# Sanibel coefficients from the rotation-group integral

A product of $N$ one-electron spin functions with fixed $M$ is in general a mixture of total spins. The aim is to find the coefficients left when one total spin $S$ is projected out. Pause at each **Predict** and write down your answer before reading on.

## Premises and conventions

Spin operators are in units of $\hbar$. Put $n=N/2$ and take $0\le M\le S\le n$, where $S-M$ and $n-S$ are integers. The starting product is

$$\theta=\underbrace{\alpha\cdots\alpha}_{n+M}\;\underbrace{\beta\cdots\beta}_{n-M}.$$

Let $T_k$ be the sum, with unit coefficients, of all products obtained by turning $k$ spins of the first group into $\beta$ and $k$ spins of the second group into $\alpha$. Thus $T_0=\theta$ and $0\le k\le n-M$. A product with the same $M$ as $\theta$ must have equally many flips in both groups, so it occurs in exactly one $T_k$.

Let $O_S$ be the orthogonal projector onto total spin $S$, and $P_M$ the projector onto $S_z=M$. The coefficients $C_k$ are defined by

$$O_S\,\theta=\sum_{k=0}^{n-M}C_k(S,M,n)\,T_k .$$

Step 3 shows that all products in one $T_k$ do share one coefficient.

## Step 1: turn the projector into an integral

Choose an orthonormal basis $|\lambda S'M'\rangle$ of the $N$-spin space, where $\lambda$ labels repeated multiplets. A rotation about $y$ changes neither $\lambda$ nor $S'$, so

$$P_M e^{-ibS_y}|\lambda S'M\rangle=d^{S'}_{MM}(b)\,|\lambda S'M\rangle,\qquad d^{S'}_{MM}(b)=\langle S'M|e^{-ibS_y}|S'M\rangle .$$

**Predict.** Which weight function of $b$ keeps $S'=S$ and removes every other $S'$?

Schur's orthogonality theorem for the irreducible representations of SU(2) supplies it. In Euler angles the diagonal matrix elements are $e^{-iMa}d^S_{MM}(b)e^{-iMg}$, and the normalised measure is $\sin b\,da\,db\,dg/(16\pi^2)$, with $a$ running over $2\pi$, $b$ over $\pi$ and $g$ over $4\pi$. For equal $M$ the phases cancel. The integrals over $a$ and $g$ give $8\pi^2$, and since $d^S_{MM}$ is real,

$$\frac12\int_0^\pi \sin b\;d^S_{MM}(b)\,d^{S'}_{MM}(b)\,db=\frac{\delta_{SS'}}{2S+1}.$$

Hence, on every basis vector with the chosen $M$ and so on the whole sector,

$$O_SP_M=\frac{2S+1}{2}\int_0^\pi \sin b\;d^S_{MM}(b)\;P_Me^{-ibS_y}P_M\,db .$$

The left-hand $P_M$ is needed because the rotation also produces components with other values of $M$.

## Step 2: find the diagonal rotation element

For one electron $S_y=\sigma_y/2$ and $\sigma_y^2=1$, so the exponential series gives $e^{-ib\sigma_y/2}=\cos(b/2)-i\sigma_y\sin(b/2)$. With $c=\cos(b/2)$ and $s=\sin(b/2)$,

$$\alpha\to c\,\alpha+s\,\beta,\qquad \beta\to -s\,\alpha+c\,\beta .$$

A multiplet of spin $S$ can be realised by homogeneous polynomials of degree $2S$ in two commuting variables $u,v$ that transform like $\alpha,\beta$. The monomial $u^{S+M}v^{S-M}$ has $S_z=M$. Its image is

$$(cu+sv)^{S+M}(-su+cv)^{S-M}.$$

**Predict.** How can the original monomial reappear in this product?

Take $v$ from $j$ factors of the first kind and $u$ from $j$ factors of the second kind. The coefficient of the original monomial is the diagonal element, and normalisation cancels from it:

$$d^S_{MM}(b)=\sum_{j=0}^{S-M}(-1)^j\binom{S+M}{j}\binom{S-M}{j}c^{2S-2j}s^{2j}.$$

Set $z=s^2$, so that $c^2=1-z$. With $(a)_j=a(a+1)\cdots(a+j-1)$ and $(a)_0=1$, we have $\binom{p}{j}=(-1)^j(-p)_j/j!$. For $z<1$ the sum is therefore

$$d^S_{MM}=(1-z)^S\,{}_2F_1\!\left(M-S,-S-M;1;\frac{z}{z-1}\right).$$

Pfaff's transformation, for a terminating series with $z<1$, reads

$${}_2F_1(a,q;1;z)=(1-z)^{-a}{}_2F_1\!\left(a,1-q;1;\frac{z}{z-1}\right).$$

Put $a=M-S$ and $q=S+M+1$. Then

$$d^S_{MM}(b)=(1-z)^M\,{}_2F_1(M-S,S+M+1;1;z).$$

Both sides are continuous in $b$, so the equality extends to $z=1$.

## Step 3: rotate the product

The one-electron spin operators of different electrons commute, so $e^{-ibS_y}$ is a product of one-electron rotations.

**Predict.** What amplitude does a product belonging to $T_k$ receive, and where does its sign come from?

| Spins | Number | Factor for each |
|---|---|---|
| first group, unchanged | $n+M-k$ | $c$ |
| first group, flipped | $k$ | $s$ |
| second group, unchanged | $n-M-k$ | $c$ |
| second group, flipped | $k$ | $-s$ |

Multiplication gives $(-1)^k s^{2k}c^{2n-2k}$. It depends on $k$ but not on which spins were flipped, so

$$P_Me^{-ibS_y}\theta=\sum_{k=0}^{n-M}(-1)^k z^k(1-z)^{n-k}\,T_k .$$

The sign comes from the $k$ flips $\beta\to\alpha$.

## Step 4: combine the pieces

**Predict.** What becomes of $\tfrac12\sin b\,db$ in the variable $z$?

Since $z=\sin^2(b/2)$, we have $dz=\sin(b/2)\cos(b/2)\,db=\tfrac12\sin b\,db$. The limits $0,\pi$ become $0,1$. Insert the results of Steps 2 and 3 into the projector of Step 1. The powers of $1-z$ combine as $M+(n-k)$, and the coefficient of $T_k$ is

$$\boxed{C_k(S,M,n)=(-1)^k(2S+1)\int_0^1 {}_2F_1(M-S,S+M+1;1;z)\,z^k(1-z)^{n+M-k}\,dz}$$

## Step 5: evaluate the integral

Because $M-S$ is zero or a negative integer, the hypergeometric series ends at $j=S-M$:

$${}_2F_1(M-S,S+M+1;1;z)=\sum_{j=0}^{S-M}(-1)^j\binom{S-M}{j}\binom{S+M+j}{j}z^j .$$

For non-negative integers $p,q$, Euler's beta integral is $\int_0^1z^p(1-z)^q\,dz=p!\,q!/(p+q+1)!$. Here $p=k+j$ and $q=n+M-k$, which is non-negative because $k\le n-M$. Term by term,

$$C_k=(-1)^k(2S+1)\sum_{j=0}^{S-M}(-1)^j\binom{S-M}{j}\binom{S+M+j}{j}\frac{(k+j)!\,(n+M-k)!}{(n+M+j+1)!}.$$

**Predict.** What does this give for two electrons with $S=M=0$?

Here $n=1$ and only $j=0$ contributes, so $C_0=1/2$ and $C_1=-1/2$. The projection is $(\alpha\beta-\beta\alpha)/2$, the singlet part of $\alpha\beta$.

## Numerical illustration: a model Mn²⁺ pair in MgO

Model the pair by two sites, A and B. Each is assumed to carry five electrons with parallel spins in five singly occupied orbitals, and all ten orbitals are assumed orthonormal. Each site then has spin $s=5/2$, and $S$ runs from 0 to 5. Take the sites antiparallel: $\theta$ has five $\alpha$ on A and five $\beta$ on B, so $n=5$ and $M=0$.

The weight of spin $S$ in $\theta$ is $w_S=\langle\theta|O_S|\theta\rangle$. Different spin products are orthogonal, so $w_S=C_0(S,0,5)$. Antisymmetrising the full wavefunction leaves this weight unchanged: $O_S$ commutes with permutations, and the overlap of the orbital product with any nontrivially permuted copy vanishes.

Let the coupling be $H=J\,\mathbf S_A\cdot\mathbf S_B$, with an assumed $J=$ 2 meV. From $\mathbf S^2=\mathbf S_A^2+\mathbf S_B^2+2\mathbf S_A\cdot\mathbf S_B$ it follows that

$$E_S-E_0=\frac{J}{2}S(S+1).$$

**Predict.** Is the singlet, the lowest level for $J>0$, also the largest component of the antiparallel product?

| $S$ | $w_S=C_0(S,0,5)$ | $E_S-E_0$ (meV) |
|---|---|---|
| 0 | 0.167 | 0 |
| 1 | 0.357 | 2 |
| 2 | 0.298 | 6 |
| 3 | 0.139 | 12 |
| 4 | 0.0357 | 20 |
| 5 | 0.00397 | 30 |

The largest component is the triplet, $S=1$. The weights add up to 1, and the mean energy above the singlet is

$$\sum_{S=0}^{5}w_S(E_S-E_0)=$$

5 meV.

A separate route confirms this value. In $\theta$ the transverse part of $\mathbf S_A\cdot\mathbf S_B$ has zero expectation value, because it changes the $S_z$ value of each site. The longitudinal part gives $-s^2$, so $\langle H\rangle=-s^2J$. The singlet has $E_0=-s(s+1)J$. The difference is $sJ=$ 5 meV, in agreement with the weighted sum. These energies belong to the model with the assumed $J$.

The singlet, triplet and quintet weights are compared here through the integrands of $w_S=C_0(S,0,5)$, with the factor $2S+1$ included, so that the signed area under each curve is $w_S$. The triplet curve starts three times as high as the singlet curve and is only slightly negative beyond $z=1/2$, which leaves it the larger area. The quintet curve starts higher still, but it falls sooner and dips further below zero, so its area is smaller than that of the triplet.

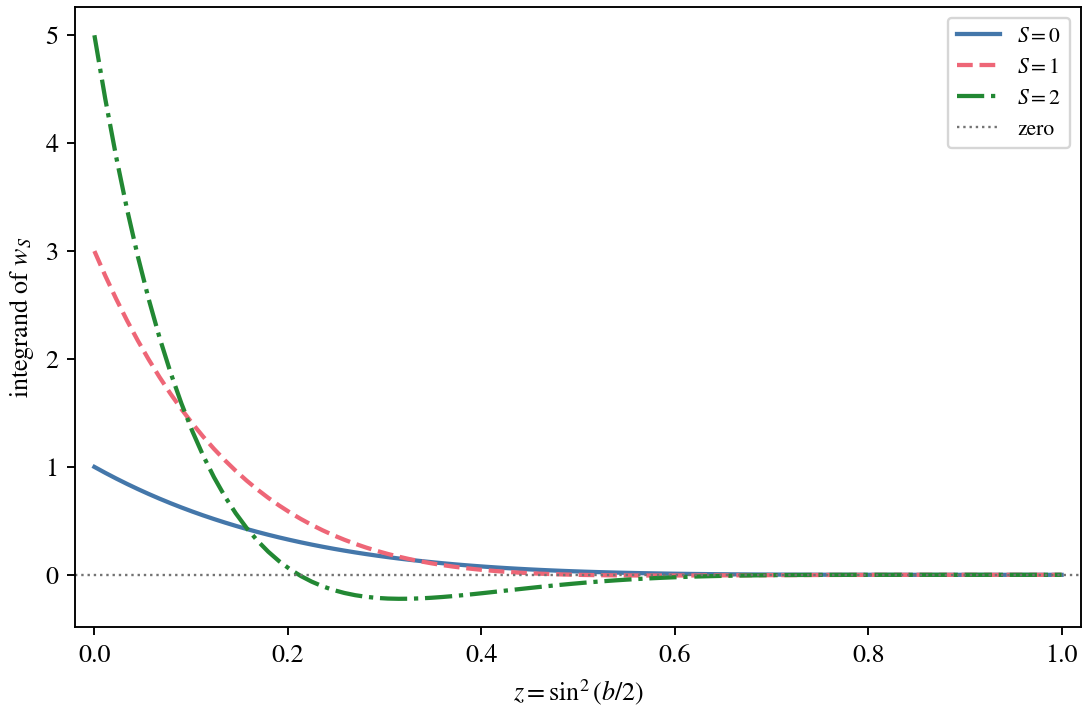

